Angle of maximum sputtering yield in the Yamamura form

Premises and conventions

A parallel beam of ions strikes a flat target. The angle of incidence θ is measured from the surface normal, so that θ = 0 is normal incidence and 0 ≤ θ < π/2. The sputtering yield Y(θ) is the mean number of target atoms removed per incident ion. Ion species, ion energy and target are held fixed, and the yield is taken to depend on the beam direction through θ alone.

With x = 1/cos θ, the Yamamura form of the relative yield is

r(θ) = Y(θ)/Y(0) = x^f exp[−S(x − 1)].   (1)

The parameters f and S are dimensionless and independent of θ. The power x^f raises the yield as the beam is tilted, and the exponential lowers it. At θ = 0, x = 1 and r = 1. The premise for what follows is

f > S > 0.   (2)

Result

Under these premises the yield has one maximum on 0 ≤ θ < π/2. Its position and height are

cos θ_max = S/f,   (3)

Y_max/Y(0) = (f/S)^f exp(S − f).   (4)

Two derivations follow. The first finds the maximum from the slope of the yield with angle. The second finds an upper bound on the yield and then the angle at which the bound is reached.

First derivation: slope with respect to angle

The logarithm is an increasing function, so r and ln r have their maxima at the same angle. From (1),

L(θ) = ln r = −f ln(cos θ) − S(1/cos θ − 1).

The derivative of −ln(cos θ) is tan θ, and the derivative of 1/cos θ is tan θ/cos θ. Hence

L′(θ) = f tan θ − S tan θ/cos θ = tan θ (f − S/cos θ).   (5)

The slope vanishes where either factor vanishes. The factor tan θ is zero at θ = 0. The bracket is zero where 1/cos θ = f/S. On 0 ≤ θ < π/2 the function 1/cos θ rises continuously and strictly from 1 without bound. Since f/S > 1 by (2), it takes the value f/S at one angle, and that angle is greater than zero. Call it θ_max; it satisfies (3).

The signs of the factors settle what kind of stationary point each one is. For 0 < θ < θ_max, tan θ is positive and 1/cos θ < f/S, so L′ > 0. For θ_max < θ < π/2, tan θ is positive and 1/cos θ > f/S, so L′ < 0. The yield therefore rises strictly from normal incidence to θ_max and falls strictly beyond it. This makes θ_max the maximum over the whole interval.

The height follows by putting x = f/S into (1):

r(θ_max) = (f/S)^f exp[−S(f/S − 1)] = (f/S)^f exp(S − f),

which is (4).

A second differentiation gives the curvature:

L″(θ) = (f − S/cos θ)/cos² θ − S tan² θ/cos θ.

At normal incidence this equals f − S, which is positive, so normal incidence is a local minimum of the yield. At θ_max the bracket vanishes and S/cos θ_max = f, so

L″(θ_max) = −f tan² θ_max.   (6)

Second derivation: an upper bound and its attainment

Define the scaled variable u = Sx/f, so that x = fu/S. Then Sx = fu, and (1) becomes

r = (f/S)^f u^f exp(S − fu).

Write the exponent as S − fu = (S − f) + f(1 − u). The factors then separate:

r = (f/S)^f exp(S − f) · [u exp(1 − u)]^f.   (7)

The factor in front of the square bracket does not depend on angle. The angular dependence sits in the bracket, whose logarithm is ln u + 1 − u. To find its sign, use the integral representation of the logarithm for u > 0:

u − 1 − ln u = ∫ from 1 to u of (1 − 1/t) dt.   (8)

If u > 1, the integrand is positive between the limits, and so is the integral. If 0 < u < 1, the integrand is negative between the limits, but the integration runs from the larger limit to the smaller, and the integral is again positive. If u = 1, the integral is zero. Thus

u − 1 − ln u ≥ 0, with equality if and only if u = 1.

It follows that u exp(1 − u) ≤ 1. Because f > 0, raising both sides to the power f preserves the inequality, and (7) gives

r ≤ (f/S)^f exp(S − f),   (9)

with equality if and only if u = 1.

It remains to show that an angle of incidence with u = 1 exists. The condition u = 1 means x = f/S, or cos θ = S/f. By (2), S/f lies between 0 and 1, so one angle in 0 < θ < π/2 satisfies it. The bound (9) is reached there and nowhere else. This proves (3) and (4) together.

The same factorisation gives the loss of yield at any other angle. Taking the logarithm of (7),

ln[Y_max/Y(θ)] = f(u − 1 − ln u), with u = cos θ_max/cos θ.   (10)

What each route assumes

Both routes assume the form (1) over the whole interval 0 ≤ θ < π/2, with f and S independent of angle, and both assume f > S > 0.

The first route also uses the differentiability of r with respect to θ. This follows from (1), because cos θ is positive on the interval. A zero slope alone would not identify the maximum; the sign of L′ on each side of θ_max completes the argument.

The second route uses no derivative of the yield. It uses the integral representation (8), the positivity of f and the attainability of u = 1. Without attainability, (9) would remain a valid bound but would not give the height of the maximum.

The role of f > S can be seen by dropping it while keeping f and S positive. If f ≤ S, the bracket in (5) is negative for every θ > 0, and the maximum lies at normal incidence with r = 1. In the second route, f ≤ S means u ≥ S/f ≥ 1 at every angle. By (8), u − 1 − ln u grows with u in that range, so the largest yield belongs to the smallest u, which is again normal incidence.

A restricted tilt range is covered as well. If a stage reaches angles up to θ_lim < θ_max, the strict rise of the yield below θ_max puts the largest accessible yield at θ_lim.

A model of 500 eV Ar⁺ milling of silicon

Consider singly charged argon ions of energy 500 eV on a flat model target that represents silicon. The assumed parameters are f = 2.2, S = 0.9, a normal-incidence yield Y(0) = 0.5 and an atomic density n = 5 × 10²² cm⁻³. The numbers below are results of this model.

Equation (3) gives cos θ_max = 0.409 and θ_max = 65.9 degrees. Equation (4) gives Y_max/Y(0) = 1.95, hence Y_max = 0.974 atoms per ion.

The ion energy spent per removed atom is E/Y(θ), where E is the ion energy. Since E is fixed, this quantity is smallest where Y is largest. It falls from 1000 eV at normal incidence to 514 eV at θ_max.

Equation (10) gives the angular tolerance. Suppose the yield is to remain at or above a fraction q = 0.95 of Y_max. The limits of the permitted range satisfy

u − 1 − ln u = −(ln q)/f.

This equation has one root below u = 1 and one above it. The corresponding angles are 59.2 and 70.6 degrees. The lower limit lies 6.64 degrees from the peak and the upper limit 4.75 degrees, so in this model the tolerance is smaller on the grazing side.

The curvature (6) supplies a symmetric estimate. Expanding L to second order about θ_max and setting the loss equal to −ln q gives an offset

δ = √(−2 ln q/f)/tan θ_max,

which is 5.55 degrees here. It lies between the two offsets obtained from (10).

Maximum yield and maximum milling rate

The yield counts atoms per ion, whereas the milling rate counts thickness per time. Let J be the ion current density measured on a plane perpendicular to the beam. A tilted surface receives the ion flux J cos θ/e per unit of its own area, where e is the elementary charge. Assume that removed atoms do not return and that the density n of the target stays constant. The surface then recedes along its normal at the rate

v(θ) = J cos θ Y(θ)/(e n).

Dividing by the rate at normal incidence and using cos θ = 1/x,

v(θ)/v(0) = x^(f−1) exp[−S(x − 1)].   (11)

This is the form (1) with f replaced by f − 1. If f − 1 > S, the result already proved gives

cos θ_v = S/(f − 1),   (12)

v_max/v(0) = [(f − 1)/S]^(f−1) exp(S − f + 1).   (13)

Since S/(f − 1) > S/f, the angle θ_v of fastest milling is smaller than θ_max. If f − 1 ≤ S, the slope of ln v, which is tan θ (f − 1 − S/cos θ), is negative for every θ > 0, and milling is fastest at normal incidence.

For the model parameters, f − 1 = 1.20 exceeds S. Equation (12) gives θ_v = 41.4 degrees, and (13) gives v_max/v(0) = 1.05. Take J = 0.5 mA/cm² and a layer of thickness 20 nm. The table lists the yield, the milling rate and the time to remove the layer at four angles.

θ (degrees) | x | Y (atoms per ion) | v (nm/s) | time (s)
0 | 1 | 0.5 | 0.312 | 64.1
41.4 | 1.33 | 0.698 | 0.327 | 61.3
65.9 | 2.44 | 0.974 | 0.249 | 80.5
80 | 5.76 | 0.325 | 0.0352 | 568

At θ_max the model target recedes more slowly than at normal incidence, although each ion removes more atoms. The factor cos θ_max in the ion flux outweighs the gain in yield: the product of 0.409 and 1.95 is 0.797, which is less than 1. For the shortest milling time at fixed J, the angle to choose is θ_v; for the largest number of removed atoms per ion, it is θ_max.

The plot below shows the relative yield (1) and the relative milling rate (11) against the angle of incidence, for f = 2.2 and S = 0.9. The milling rate has a low maximum at θ_v and is already below its normal-incidence value at θ_max, where the yield peaks.

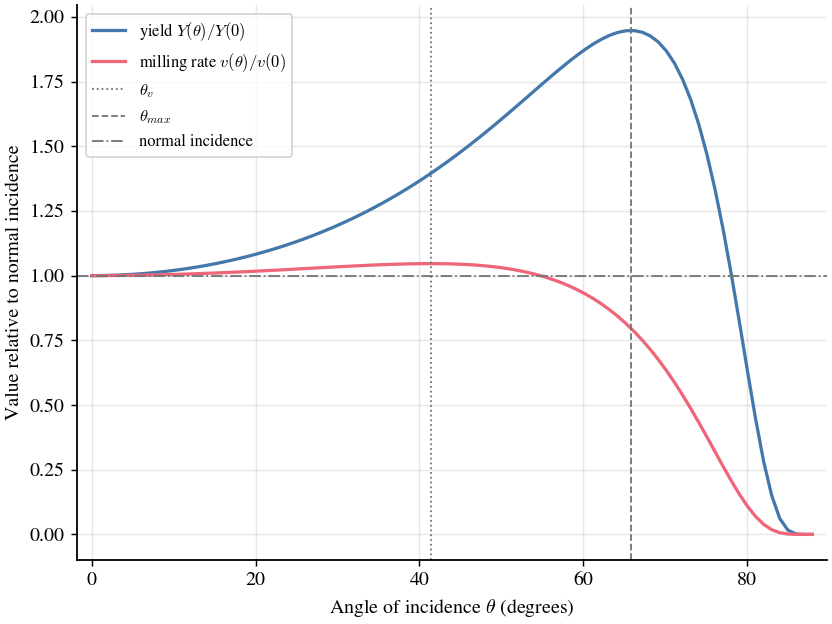

Problems with solutions

Problem 1. Suppose a yield curve of the form (1) peaks at 60 degrees with Y_max/Y(0) = 1.6. Find f and S.

Solution. Let c = cos θ_max and R = Y_max/Y(0). By (3), S = cf. Taking the logarithm of (4) gives

ln R = −f ln c + cf − f = f(c − 1 − ln c).

The bracket is positive by (8), because 0 < c < 1. Therefore

f = ln R/(c − 1 − ln c), S = cf.

The stated readings give f = 2.43 and S = 1.22. The position of the peak fixes the ratio S/f, and its height fixes the remaining scale.

Problem 2. For the model of argon milling above, find the angle beyond θ_max at which the yield has fallen back to Y(0).

Solution. Setting r = 1 in (1) gives f ln x = S(x − 1). One root is x = 1, which is normal incidence. Between x = 1 and x = f/S the yield rises, so r > 1 at the peak. Beyond the peak it falls strictly, and it tends to zero as x grows without bound because the exponential outweighs the power. There is therefore one further root. Numerical solution gives x = 4.87, or θ = 78.1 degrees. At larger angles each ion removes fewer atoms than at normal incidence.

Problem 3. Let f = S + 1 with S > 0. Show that the milling rate is largest at normal incidence and find its leading change for small tilt, with θ in radians.

Solution. Here f − 1 = S, so the slope of ln v is S tan θ (1 − 1/cos θ), which is negative for 0 < θ < π/2. The maximum is therefore at θ = 0. From (11),

ln[v(θ)/v(0)] = −S[ln(cos θ) + 1/cos θ − 1].

The expansions to fourth order are

ln(cos θ) = −θ²/2 − θ⁴/12,
1/cos θ − 1 = θ²/2 + 5θ⁴/24.

The quadratic terms cancel, and the quartic terms add to θ⁴/8. To leading order,

v(θ)/v(0) = 1 − Sθ⁴/8.

At f = S + 1 the rise in yield thus cancels the loss of ion flux through second order in the tilt, and the milling rate first changes at fourth order.